\textbf{Question}

For a carbonitride M(C$_{1-x}$N$_x$) with molar excess energy $Wx(1-x)$, in equilibrium with nitrogen at fixed temperature $T$ and carbon activity $a_{\mathrm C}$, the regular-solution model gives
\begin{equation}
S\equiv\frac{dx}{d\ln p_{\mathrm{N_2}}}=\frac{\tfrac12 x(1-x)}{1-2Wx(1-x)/RT},
\label{eq:regular}
\end{equation}
and the uniform solid is stable at all $x$ for $W<2RT$. But positive $W$ makes C--N neighbours costly, while the model places the atoms at random. What changes if I drop random mixing, and by how much for a Zr(C,N) barrier film at 1500 K?

\textbf{Answer}

Short-range order appears. It lowers $S$ near $x=1/2$ and moves the miscibility limit to larger $W$.

\textbf{Where the assumption enters}

Take a rigid, stress-free lattice with full metal sites and $L\gg1$ anion sites, each holding C or N and having $z$ anion neighbours. Relative to the pure compounds, each C--N neighbour pair costs a temperature-independent energy $w>0$. Define
\begin{equation}
q=x(1-x),\qquad W=N_Azw,\qquad \lambda=\frac{W}{RT},
\end{equation}
and let $g(x)$ be the molar free energy of mixing divided by $RT$.

For ideal nitrogen gas with standard pressure $p^\circ$, equilibrium of the exchange $\mathrm{MC}+\tfrac12\mathrm{N_2}\rightleftharpoons\mathrm{MN}+\mathrm C$, with standard Gibbs energy $\Delta G^\circ$, requires
\begin{equation}
g'(x)=\frac12\ln\frac{p_{\mathrm{N_2}}}{p^\circ}-\ln a_{\mathrm C}-\frac{\Delta G^\circ}{RT},
\qquad\text{so}\qquad S=\frac{1}{2g''}.
\label{eq:exchange}
\end{equation}

At fixed $x$, the partition function is the number of arrangements times the unweighted average of $e^{-\beta E}$ over them, where $E$ is the total pair energy and $\beta=1/k_BT$. Stirling's formula and an expansion in the cumulants $\kappa_n$ of $E$ give
\begin{equation}
g=x\ln x+(1-x)\ln(1-x)+\frac1L\left(\beta\kappa_1-\frac{\beta^2\kappa_2}{2}+\frac{\beta^3\kappa_3}{6}-\dots\right).
\label{eq:cumulants}
\end{equation}
Random mixing enters here, as the decision to stop at the mean energy $\kappa_1$. Each of the $Lz/2$ bonds is a C--N pair with probability $2q$, so $\kappa_1=Lzwq$ and $g''=1/q-2\lambda$. This reproduces \eqref{eq:regular}, and since $q\le1/4$, the curvature is positive everywhere for $\lambda<2$.

\textbf{The first correction}

Put $\sigma_i=1$ for nitrogen and $0$ for carbon, and $\delta_i=\sigma_i-x$. Because $\sum_i\delta_i=0$, the sum over bonds becomes
\begin{equation}
E=w\sum_{\langle ij\rangle}(\sigma_i+\sigma_j-2\sigma_i\sigma_j)=Lzwq-2w\sum_{\langle ij\rangle}\delta_i\delta_j .
\end{equation}
The last sum has no term linear in $\delta_i$. Releasing the composition constraint in it therefore shifts the mean composition at order $w^2$, and the free energy, which is stationary in that shift, at order $w^4$. Through third order we may thus treat the sites as independent, with $\langle\delta_i\rangle=0$, $\langle\delta_i^2\rangle=q$ and $\langle\delta_i^3\rangle=q(1-2x)$.

A product of bonds averages to zero if some site occurs in it just once. The variance then comes from each bond paired with itself, $\kappa_2=4w^2(Lz/2)q^2$, and to second order in $\lambda$
\begin{equation}
g=x\ln x+(1-x)\ln(1-x)+\lambda q-\frac{\lambda^2q^2}{z}.
\label{eq:second}
\end{equation}
The number of C--N pairs is $Lz\,\partial g/\partial\lambda=Lzq(1-2\lambda q/z)$, below the random value: like atoms gather.

Using $(q^2)''=2-12q$ in \eqref{eq:exchange} gives the corrected response,
\begin{equation}
S=\frac{q/2}{1-2\lambda q-(2\lambda^2/z)\,q(1-6q)}.
\label{eq:corrected}
\end{equation}
Where both denominators are positive, this lies below \eqref{eq:regular} for $q>1/6$, that is for $0.211<x<0.789$, and above it outside that interval.

For $\lambda^2<4z/3$, the curvature of \eqref{eq:second} decreases with $q$, so its minimum is
\begin{equation}
g''(1/2)=4-2\lambda+\frac{\lambda^2}{z}.
\end{equation}
For $z\ge6$ the lower root lies in that range, and the second-order miscibility limit is
\begin{equation}
\frac{W}{RT}<\lambda_c=\frac{4}{1+\sqrt{1-4/z}} .
\end{equation}

\textbf{Size for the film}

Model Zr(C,N) with an assumed face-centred cubic anion sublattice, $z=12$, and an assumed $W=20$ kJ/mol; the following numbers belong to this model. At 1500 K, $\lambda=1.60$. Comparing at equal composition:

\begin{center}
\begin{tabular}{cccc}
$x$ & $S$ from \eqref{eq:regular} & $S$ from \eqref{eq:corrected} & change (\%)\\
\hline
0.1 & 0.0633 & 0.0649 & $2.6$\\
0.3 & 0.322 & 0.300 & $-6.7$\\
0.5 & 0.631 & 0.497 & $-21.3$
\end{tabular}
\end{center}

At $x=1/2$ the new term lowers the free energy by 0.167 kJ/mol, or 3.3\% of the excess energy $W/4$. The relative change in $S$ is larger because entropy and energy partly cancel in the curvature: the correction $\lambda^2/z=0.214$ is added to $4-2\lambda=0.793$.

The limit moves from $\lambda_c=2$ to $2.20$, which at 1500 K raises the largest $W$ for full miscibility from 24.9 to 27.5 kJ/mol. The model film is uniform at all compositions in both treatments.

\textbf{Size of the next term}

Three bonds contribute to $\kappa_3$ when they coincide or form a triangle. If the two ends of a bond share $t$ neighbours, there are $Lzt/6$ triangles, each occurring in six orders, so
\begin{equation}
\kappa_3=-8w^3Lz\left[\tfrac12q^2(1-2x)^2+tq^3\right].
\end{equation}
Through \eqref{eq:cumulants} this adds $(\lambda^3/z^2)(t/2-1/3)$ to $g''(1/2)$. The face-centred cubic sublattice has $t=4$, so the addition is 0.0477, or 22\% of the first correction, with the same sign. It lowers $S$ at $x=1/2$ from 0.497 to 0.474, and moves the zero of $g''(1/2)$ from $\lambda=2.20$ to $2.29$.

The peak of $S$ at $x=1/2$ is where short-range order shows most, and the first correction supplies most of the drop. The figure plots $S$ against $x$ for the model film ($\lambda=1.60$, $z=12$) from \eqref{eq:regular}, from \eqref{eq:corrected}, and with the $\kappa_3$ term added. The first two curves cross at the marked compositions $x=0.211$ and $0.789$, and outside this interval all three nearly coincide.

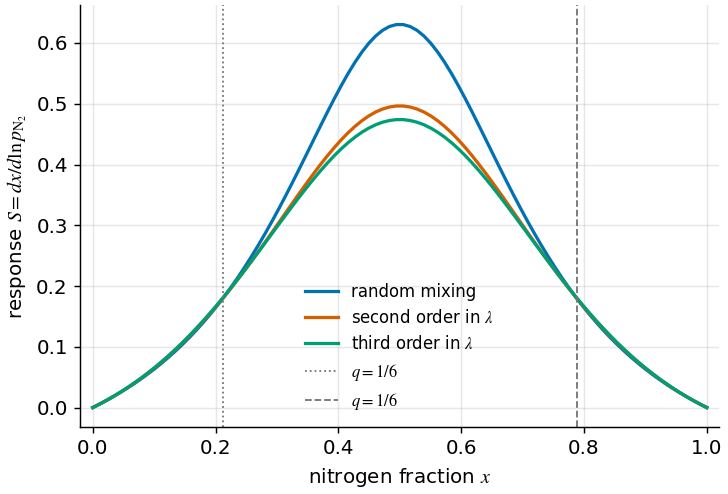

